Why does a weak interstitial supersaturation speed up the gettering of platinum?

I am modelling phosphorus gettering of platinum in a silicon wafer. In the model a platinum atom is either interstitial, where it diffuses with coefficient Di, or substitutional, where it does not move. The phosphorus diffusion imposes a uniform silicon interstitial supersaturation sI. For fast exchange between the two forms I was given

Deff = Di / (1 + R/sI), with R = Cs_eq/Ci_eq.

How does this follow, what does the exchange have to be fast compared with, and how much gettering time does a small supersaturation save?

ANSWER

The total metal moves through its interstitial part. Extra silicon interstitials kick substitutional atoms out of their sites, so a larger share of the metal is mobile. The formula is Di multiplied by that share. The derivation below also gives the condition on the exchange rate and the gain in gettering time.

1. Conventions and premises

Write Mi for interstitial metal, Ms for substitutional metal and I for a silicon self-interstitial. Their concentrations are Ci, Cs and CI, and the total metal concentration is C = Ci + Cs. The subscript eq marks thermal equilibrium at the process temperature.

The supersaturation is the ratio

sI = CI / CI_eq.

Equilibrium therefore means sI = 1, not sI = 0. A weak supersaturation is sI = 1 + δ with δ positive and small compared with 1.

The premises are:

(a) The temperature is constant, and metal and self-interstitials are dilute. Reaction rates then follow the law of mass action with constant coefficients.

(b) The two metal forms exchange by the kick-out reaction Mi ⇌ Ms + I, and by no other reaction.

(c) Ms is immobile. Mi diffuses with a constant Di and feels no drift force, so its flux in one dimension is J = −Di ∂Ci/∂x.

(d) From t = 0 on, sI is held at a value that is uniform in space and constant in time. Whatever imposes it also replaces the self-interstitials that the reaction uses up.

(e) The exchange is fast in the sense made precise in section 4.

2. Rate equations

Let an interstitial metal atom enter a lattice site at the rate a. This step emits a self-interstitial and needs none, so a does not depend on CI. The reverse step needs a self-interstitial, so a substitutional atom is kicked out at a rate b proportional to CI. With b0 denoting the value of b at CI = CI_eq,

b = sI b0.

In thermal equilibrium the two directions balance:

a Ci_eq = b0 Cs_eq, hence a = R b0.

The two concentrations then obey

∂Ci/∂t = Di ∂²Ci/∂x² − R b0 Ci + sI b0 Cs   (1)

∂Cs/∂t = R b0 Ci − sI b0 Cs   (2)

Adding them cancels the exchange terms, because the reaction changes the form of a metal atom and not the number of metal atoms:

∂C/∂t = Di ∂²Ci/∂x²   (3)

Equation (3) holds for any exchange rate. It is not yet a diffusion equation for C, since its right side contains Ci.

3. The effective diffusion coefficient

If the exchange is fast, its two directions balance locally while the metal diffuses:

R b0 Ci = sI b0 Cs, hence Cs/Ci = R/sI   (4)

Raising sI lowers the substitutional-to-interstitial ratio, as the direction of the kick-out reaction requires. Inserting (4) into C = Ci + Cs gives

C = Ci (1 + R/sI), hence Ci = f C with f = 1/(1 + R/sI) = sI/(sI + R).

Here f is the mobile share of the metal. Since R and sI are uniform, f is a constant and can be taken out of the space derivative in (3):

∂C/∂t = Di f ∂²C/∂x² = Deff ∂²C/∂x²,

Deff = Di / (1 + R/sI)   (5)

This is the stated result.

The uniformity of sI enters in that last step. If sI varied in space, the product rule would give the flux

J = −Di ∂(f C)/∂x = −Deff ∂C/∂x − Di C [R/(sI + R)²] ∂sI/∂x.

The second term drives metal towards lower sI even where C is flat. One diffusion coefficient would then not describe the total flux. With uniform sI the term vanishes and (5) is sufficient.

4. What "fast" means

Equation (4) was a premise about local balance. Equations (1) and (2) show when it is justified. Take a profile of wavenumber q that decays in time:

Ci = A sin(qx) exp(−Γt), Cs = B sin(qx) exp(−Γt).

Let w = Di q², which is the rate at which purely interstitial metal would decay. Substitution gives

(w + a − Γ) A − b B = 0,
−a A + (b − Γ) B = 0.

A nonzero solution requires a vanishing determinant:

p(Γ) = Γ² − (w + a + b) Γ + b w = 0   (6)

Call the smaller root Γ1 and the larger Γ2. Equation (5) predicts the decay rate

Γ0 = Deff q² = w b/(a + b).

To compare Γ1 with Γ0, insert Γ0 into p. Because (a + b) Γ0 = b w, two terms cancel and

p(Γ0) = Γ0 (Γ0 − w).

This is negative, since Γ0 is smaller than w. The parabola p opens upwards, so Γ0 lies between the two roots, and Γ1 < Γ0.

For a lower bound, use the sum and product of the roots:

Γ1 + Γ2 = w + a + b, Γ1 Γ2 = b w.

Both roots are positive, so Γ2 is smaller than w + a + b. Therefore Γ1 = b w/Γ2 is larger than b w/(w + a + b). Together,

Γ0/(1 + ε) < Γ1 < Γ0, with ε = w/(a + b) = Di q² / [b0 (R + sI)]   (7)

The condition for fast exchange is thus ε ≪ 1: the summed exchange rate a + b must be large compared with Di q². The true slow rate lies below the rate from (5) by a relative amount smaller than ε.

The same number controls the local balance. The second amplitude equation gives, for the slow mode,

B/A = a/(b − Γ1).

From Γ1 < Γ0 it follows that Γ1/b < ε. For ε < 1 the ratio B/A therefore lies between R/sI and (R/sI)/(1 − ε), which tends to (4) as ε tends to zero.

The other mode describes the initial redistribution between the two forms. Its rate is

Γ2 = a + b + (w − Γ1),

which is larger than a + b. Its amplitudes satisfy

A + B = A (w − Γ1)/(a + w − Γ1).

At fixed q, R and sI this sum tends to zero as b0 grows without limit. In that limit the fast mode converts one form into the other and carries no total metal. The total C then follows the slow mode, whose rate tends to Deff q². This establishes (5) for every fixed wavenumber.

5. The acceleration

At sI = 1 the effective coefficient is Di/(1 + R). Dividing (5) by it gives the acceleration factor

G = Deff(sI)/Deff(1) = sI (1 + R)/(sI + R).

With sI = 1 + δ,

G = (1 + δ)(1 + R)/(1 + R + δ).

The numerator exceeds the denominator by δ(1 + R) − δ = δR, so

G = 1 + δR/(1 + R + δ)   (8)

Three consequences follow.

• For positive δ and R, the fractional gain G − 1 is positive and smaller than δ. A supersaturation of a given percentage speeds up diffusion by less than that percentage.

• To first order in δ, the gain is δR/(1 + R). This is δ times the share of the metal that is substitutional in equilibrium. Metal that is already interstitial gains nothing.

• As R tends to infinity at fixed sI, G tends to sI. As sI tends to infinity at fixed R, G tends to 1 + R and Deff tends to Di, because all the metal has become mobile.

6. From diffusion to gettering time

Consider a wafer occupying 0 < x < L. The phosphorus-rich layer touches the face x = 0 and is modelled as a perfect sink that holds Ci = 0 there. In the fast-exchange limit, (4) then gives C = 0 at x = 0. No metal crosses the other face, so ∂C/∂x = 0 at x = L. The initial total concentration is uniform and equal to C0.

The functions sin(q_n x) satisfy both boundary conditions if cos(q_n L) = 0, which means

q_n = (2n + 1)π/(2L), n = 0, 1, 2, …

They are orthogonal on the interval, and each squared function integrates to L/2. The coefficient of the uniform initial profile is therefore

(2/L) C0 ∫ sin(q_n x) dx = 2C0/(q_n L), with the integral from 0 to L.

Each term decays at the rate Deff q_n²:

C(x,t) = C0 Σ [2/(q_n L)] sin(q_n x) exp(−Deff q_n² t).

The mean of sin(q_n x) over the wafer is 1/(q_n L). The fraction of the metal that remains in the wafer is then

φ(t) = (8/π²) Σ exp[−(2n + 1)² t/τ]/(2n + 1)², with τ = 4L²/(π² Deff)   (9)

Both sums run over n from 0 to infinity. The supersaturation enters φ through t/τ and nowhere else. Any chosen remaining fraction is thus reached sooner by the factor G: the required time is the time at sI = 1 divided by G.

7. The supply of self-interstitials

Premise (d) has a cost that can be counted. Substitutional atoms are immobile, so their number falls by kick-out alone, and each net kick-out consumes one self-interstitial. Suppose the metal is partitioned as in equilibrium before t = 0. The mean substitutional concentration is then C0 R/(1 + R) at the start and φ C0 R/(sI + R) at time t. Per unit wafer area, the exchange has consumed

N = L C0 [R/(1 + R) − φ(t) R/(sI + R)]   (10)

self-interstitials. The source must deliver this number in addition to those that raise CI itself from CI_eq to sI CI_eq.

8. Numerical illustration: platinum at weak supersaturation

Take a model wafer with L = 0.02 cm, a gettering time t = 3600 s and an imposed supersaturation sI = 1.2. The platinum parameters are assumed round values: Di = 5 × 10⁻⁶ cm²/s, R = 100, b0 = 1 s⁻¹ and C0 = 10¹³ cm⁻³. The results below belong to this model.

First check the exchange. For the slowest spatial mode q = π/(2L), and (7) gives

ε = 3.0 × 10⁻⁴.

This is below 1/1000, so (5) gives the decay rate of that mode to better than one part in a thousand.

The substitutional-to-interstitial ratio falls from R = 100 to R/sI = 83.3. Equation (5) gives

Deff = 5.93 × 10⁻⁸ cm²/s at sI = 1.2,
Deff = 4.95 × 10⁻⁸ cm²/s at sI = 1.

The acceleration factor is G = 1.198. The excess δ is 20.0 percent and the gain in diffusion is 19.8 percent, smaller than δ as (8) requires.

The time constant in (9) is τ = 2730 s, compared with 3270 s at sI = 1. After 3600 s the remaining fractions are

φ = 0.217 with the supersaturation,
φ = 0.270 without it.

At sI = 1 the wafer would need G t = 4310 s to reach the lower of these two fractions.

How much sooner does the wafer reach a given remaining fraction when sI is raised from 1 to 1.2? The plot shows φ from (9) against the gettering time for both values, with L = 0.02 cm, Di = 5 × 10⁻⁶ cm²/s and R = 100 held fixed. The horizontal line at φ = 0.217 meets the curve with the supersaturation at 3600 s and the curve without it at 4310 s, so the supersaturation saves 711 s.

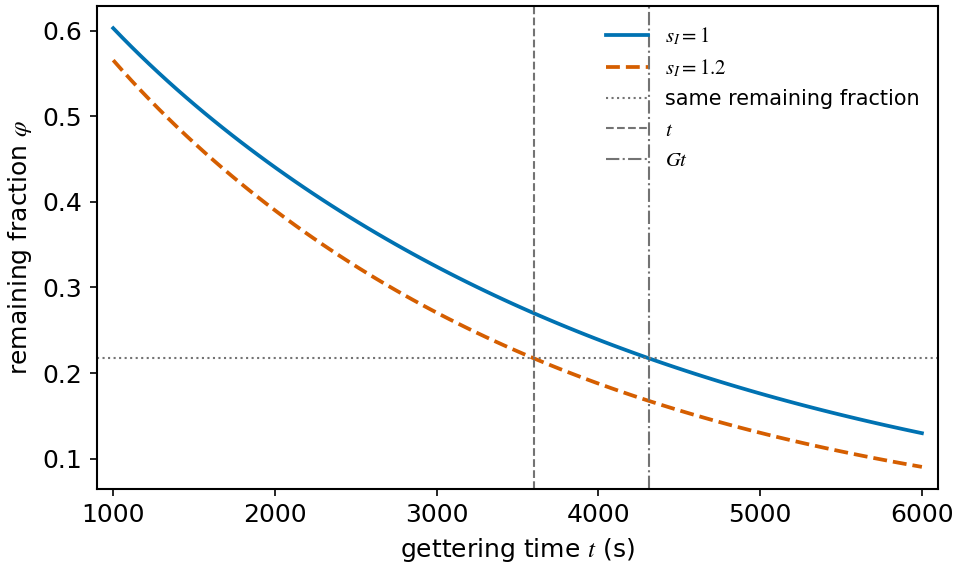

By (10), the exchange has by then consumed N = 1.55 × 10¹¹ self-interstitials per cm² of wafer area.

In this model the weak supersaturation thus shortens the time to a given cleanliness by the factor G = 1.198, and it does so by raising the mobile share of the platinum from 0.990 percent to 1.19 percent.